\section*{Logarithmic soft saturation of plasma oxidation in a two-step etch cycle}

\subsection*{Statement}

In an oxidation-based etch cycle an oxygen plasma first converts silicon to oxide, and a second step removes the oxide. Let $d$ be the depth of silicon converted in one half-cycle, measured inwards from the bare silicon surface. The plasma conditions are held constant, so the exposure time $t$ measures the dose. The premises are a planar oxidation front, a bare surface at the start, $d(0)=0$, and the Elovich rate law
\begin{equation}
\frac{\mathrm{d}d}{\mathrm{d}t}=R_0\,e^{-d/L},
\label{eq:rate}
\end{equation}
with constants $R_0>0$ (initial rate) and $L>0$ (decay depth of the rate). Then
\begin{equation}
d(t)=L\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{L}{R_0}.
\label{eq:depth}
\end{equation}
A tenfold increase of the dose from $t$ to $10t$ adds the depth
\begin{equation}
\Delta_{10}(t)=d(10t)-d(t)=L\ln 10-L\ln\!\left(1+\frac{9t_0}{10t+t_0}\right).
\label{eq:decade}
\end{equation}
This gain lies below $L\ln 10$ at every finite dose and tends to $L\ln 10$, that is 2.303$\,L$, as $t/t_0\to\infty$. The depth has no upper bound, so the half-cycle slows down without reaching a plateau.

\subsection*{Smallest model: three slices}

Divide the silicon below the surface into three slices, $n=0,1,2$, each of thickness $a$. The front moves at constant speed inside a slice and needs the time $10^n\tau$ to cross slice $n$. Let $T_n$ be the time at which $n$ slices are converted. The model has the closed solution
\begin{equation}
T_n=\frac{10^n-1}{9}\,\tau,\qquad
na=L\ln\!\left(1+\frac{T_n}{t_0}\right),\qquad
L=\frac{a}{\ln 10},\qquad t_0=\frac{\tau}{9}.
\label{eq:slices}
\end{equation}
At each slice boundary the front therefore lies exactly on the curve \eqref{eq:depth}. Three slices are the smallest number that contains two successive tenfold increases of a nonzero boundary time, from $T_1$ to $10T_1$ and from $T_2$ to $10T_2$.

For numbers, take a model silicon layer with the assumed values $L=$ 0.3\,nm and $R_0=$ 0.5\,nm/s. Then $t_0=$ 0.600\,s, $a=L\ln 10=$ 0.691\,nm and $\tau=9t_0=$ 5.40\,s. All depths and times below belong to this model. The table compares the slices with the general statement; depths and gains are in nm.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $T_n$ (s) & $na$ & $d(T_n)$ from \eqref{eq:depth} & tenfold gain, slices & tenfold gain, \eqref{eq:decade}\\
\hline
1 & 5.4 & 0.691 & 0.691 & 0.622 & 0.662\\
2 & 59.4 & 1.382 & 1.382 & 0.684 & 0.688\\
3 & 599.4 & 2.072 & 2.072 & -- & --\\
\hline
\end{tabular}
\end{center}

The depths agree at the boundaries. Both columns of gains rise towards $L\ln 10=$ 0.691\,nm from below. The last row has no gains because $10T_3$ lies beyond the end of the third slice.

\subsection*{Proof of the general statement}

The rate in \eqref{eq:rate} is positive, so $d$ increases strictly with $t$, and time can be written as a function of depth. Separating the variables and using $d(0)=0$ gives
\begin{equation}
t=\int_0^{d}\frac{e^{z/L}}{R_0}\,\mathrm{d}z
=t_0\left(e^{d/L}-1\right).
\label{eq:inverse}
\end{equation}
Solving for $d$ yields \eqref{eq:depth}. Inserting $e^{-d/L}=t_0/(t+t_0)$ into the rate law gives the rate at time $t$,
\begin{equation}
\frac{\mathrm{d}d}{\mathrm{d}t}=\frac{L}{t+t_0}.
\label{eq:ratetime}
\end{equation}

For the tenfold gain, \eqref{eq:depth} gives
\begin{equation}
\Delta_{10}(t)=L\ln\frac{10t+t_0}{t+t_0}
=L\ln 10-L\ln\frac{10t+10t_0}{10t+t_0},
\end{equation}
and the last fraction equals $1+9t_0/(10t+t_0)$. This is \eqref{eq:decade}. The subtracted logarithm is positive, decreases with $t$ and tends to zero. Since $\ln(1+x)<x$ for $x>0$, the shortfall obeys
\begin{equation}
0<L\ln 10-\Delta_{10}(t)<\frac{9L\,t_0}{10\,t}.
\end{equation}

The absence of a plateau follows from \eqref{eq:inverse}: every depth $D$, however large, is reached at the finite time $t_0(e^{D/L}-1)$. The saturation is soft in the following sense. The relative gain satisfies
\begin{equation}
\frac{\Delta_{10}(t)}{d(t)}<\frac{\ln 10}{\ln(1+t/t_0)},
\end{equation}
and the right-hand side tends to zero. A further decade of dose thus adds a vanishing fraction of the depth already reached, while the added depth itself tends to the fixed value $L\ln 10$.

\subsection*{Proof for the three slices}

The boundary times are sums of a geometric series,
\begin{equation}
T_n=\tau\sum_{j=0}^{n-1}10^j=\frac{10^n-1}{9}\,\tau .
\end{equation}
Hence $10^n=1+9T_n/\tau$. Taking the logarithm and multiplying by $a/\ln 10$ gives \eqref{eq:slices}.

The crossing times are also those of the Elovich law. With $a=L\ln 10$, the time that \eqref{eq:rate} assigns to slice $n$ is
\begin{equation}
\int_{na}^{(n+1)a}\frac{e^{z/L}}{R_0}\,\mathrm{d}z
=t_0\left(10^{n+1}-10^n\right)=9t_0\,10^n=10^n\tau .
\end{equation}
The constant speed in a slice is therefore the harmonic mean of the Elovich rate over the depth of that slice. In the first slice it equals $a/\tau=(\ln 10/9)R_0$, which is 0.128\,nm/s in the numerical model.

The two descriptions differ between the boundaries. Let $s$ be the fraction of slice $n$ already crossed, with $0\le s\le 1$. The time is then $t=T_n+9s\,10^n t_0$, so that $t+t_0=10^n t_0(1+9s)$. The general curve leads the slice front by
\begin{equation}
g(s)=L\left[\ln(1+9s)-s\ln 10\right],
\label{eq:gap}
\end{equation}
which does not depend on $n$. This function is strictly concave and vanishes at $s=0$ and $s=1$, so it is positive in between. Its derivative vanishes at $s^*=1/\ln 10-1/9$, and the largest lead is
\begin{equation}
g(s^*)=L\left[\ln\frac{9}{\ln 10}-1+\frac{\ln 10}{9}\right].
\end{equation}
In the numerical model this is 0.186\,nm, reached at $s^*=$ 0.323. The difference recurs in each slice and does not accumulate.

The lead \eqref{eq:gap} of the general curve over the slice front is the vertical distance between the two curves in the figure, which shows the converted depth against the exposure time on a logarithmic axis for $L=$ 0.3\,nm and $R_0=$ 0.5\,nm/s. The curves meet at $T_1$, at $T_2$ and, at the right edge, at $T_3$; between these times the general curve rises above the slice front by the same largest amount in each slice.

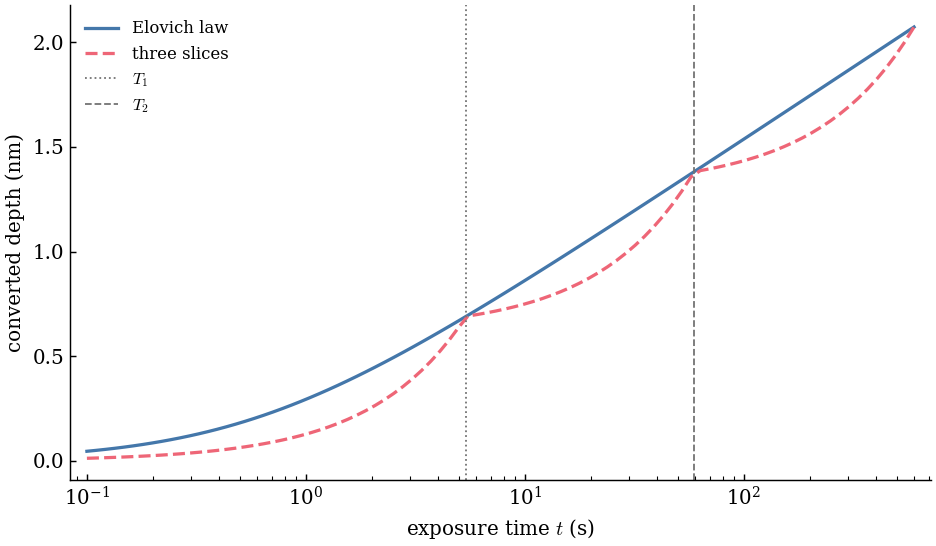

The tenfold gains in the table follow from $T_{n+1}=10T_n+\tau$. For $n=1,2$ the time $10T_n$ precedes the end of slice $n$ by $\tau$. The front moves there at speed $a/(10^n\tau)$ and is still $a/10^n$ away from the boundary. The slice model thus gains
\begin{equation}
a\left(1-10^{-n}\right),
\end{equation}
whereas \eqref{eq:decade} at $t=T_n$ gives
\begin{equation}
\Delta_{10}(T_n)=a\left[1+\log_{10}\!\left(1-\frac{9}{10^{n+1}}\right)\right].
\end{equation}
Both expressions tend to $a=L\ln 10$ when the series of slices is continued by the same rule to large $n$. Each added slice has a finite crossing time, so the continued model has no plateau either.

\subsection*{Consequences for the cycle}

\paragraph{When a dose is long.}
Require the tenfold gain to fall short of $L\ln 10$ by at most a fraction $\varepsilon$, with $0<\varepsilon<1$. Setting the subtracted logarithm in \eqref{eq:decade} equal to $\varepsilon\ln 10$ and solving for $t$ gives the smallest such dose,
\begin{equation}
t_\varepsilon=t_0\,\frac{10-10^{\varepsilon}}{10\left(10^{\varepsilon}-1\right)} .
\end{equation}
For $\varepsilon=$ 0.01 the numerical model gives $t_\varepsilon=$ 23.1\,s.

\paragraph{An endpoint set by a rate threshold.}
Suppose the plasma is stopped when the rate has fallen to a chosen value $r$, with $0<r<R_0$. Equations \eqref{eq:rate} and \eqref{eq:ratetime} give the depth and the time of the stop:
\begin{equation}
d_r=L\ln\frac{R_0}{r},\qquad t_r=\frac{L}{r}-t_0 .
\end{equation}
The depth taken for a plateau depends on the threshold: lowering $r$ tenfold adds exactly $L\ln 10$. With $r=$ 0.01\,nm/s the numerical model stops at $t_r=$ 29.4\,s and $d_r=$ 1.17\,nm.

\paragraph{Unequal doses.}
Let two places on a wafer be exposed for $t$ and $(1+p)t$, with $p>0$ and the same $R_0$ and $L$. Their depths differ by
\begin{equation}
L\ln\frac{t_0+(1+p)t}{t_0+t}<L\ln(1+p).
\end{equation}
For $p=$ 0.1 this bound is 0.0286\,nm in the numerical model, whatever the dose $t$.

\paragraph{Dividing a dose between cycles.}
Assume that the removal step takes away all the oxide, leaves the silicon below it untouched and restores the bare surface. One cycle then removes the depth $d(t)$. If the same total dose is divided equally between two complete cycles, the additional depth removed is
\begin{equation}
2d(t/2)-d(t)=L\ln\!\left[1+\frac{x^2}{4(1+x)}\right]>0,\qquad x=\frac{t}{t_0},
\end{equation}
because $(1+x/2)^2=1+x+x^2/4$. For a total dose of 60\,s the numerical model removes 1.38\,nm in one cycle and 2.36\,nm in two. The second cycle starts again at the initial rate $R_0$, whereas the second half of an undivided dose acts through the oxide already formed.

\paragraph{Counting oxide thickness instead of silicon depth.}
If the oxide thickness is $X=\chi d$ with a constant $\chi>0$, multiplying \eqref{eq:rate} by $\chi$ gives
\begin{equation}
\frac{\mathrm{d}X}{\mathrm{d}t}=\chi R_0\,e^{-X/(\chi L)} .
\end{equation}
The law keeps its form with $L$ and $R_0$ both multiplied by $\chi$. The time $t_0=L/R_0$ is unchanged, and a further decade of a long dose adds an oxide thickness that tends to $\chi L\ln 10$.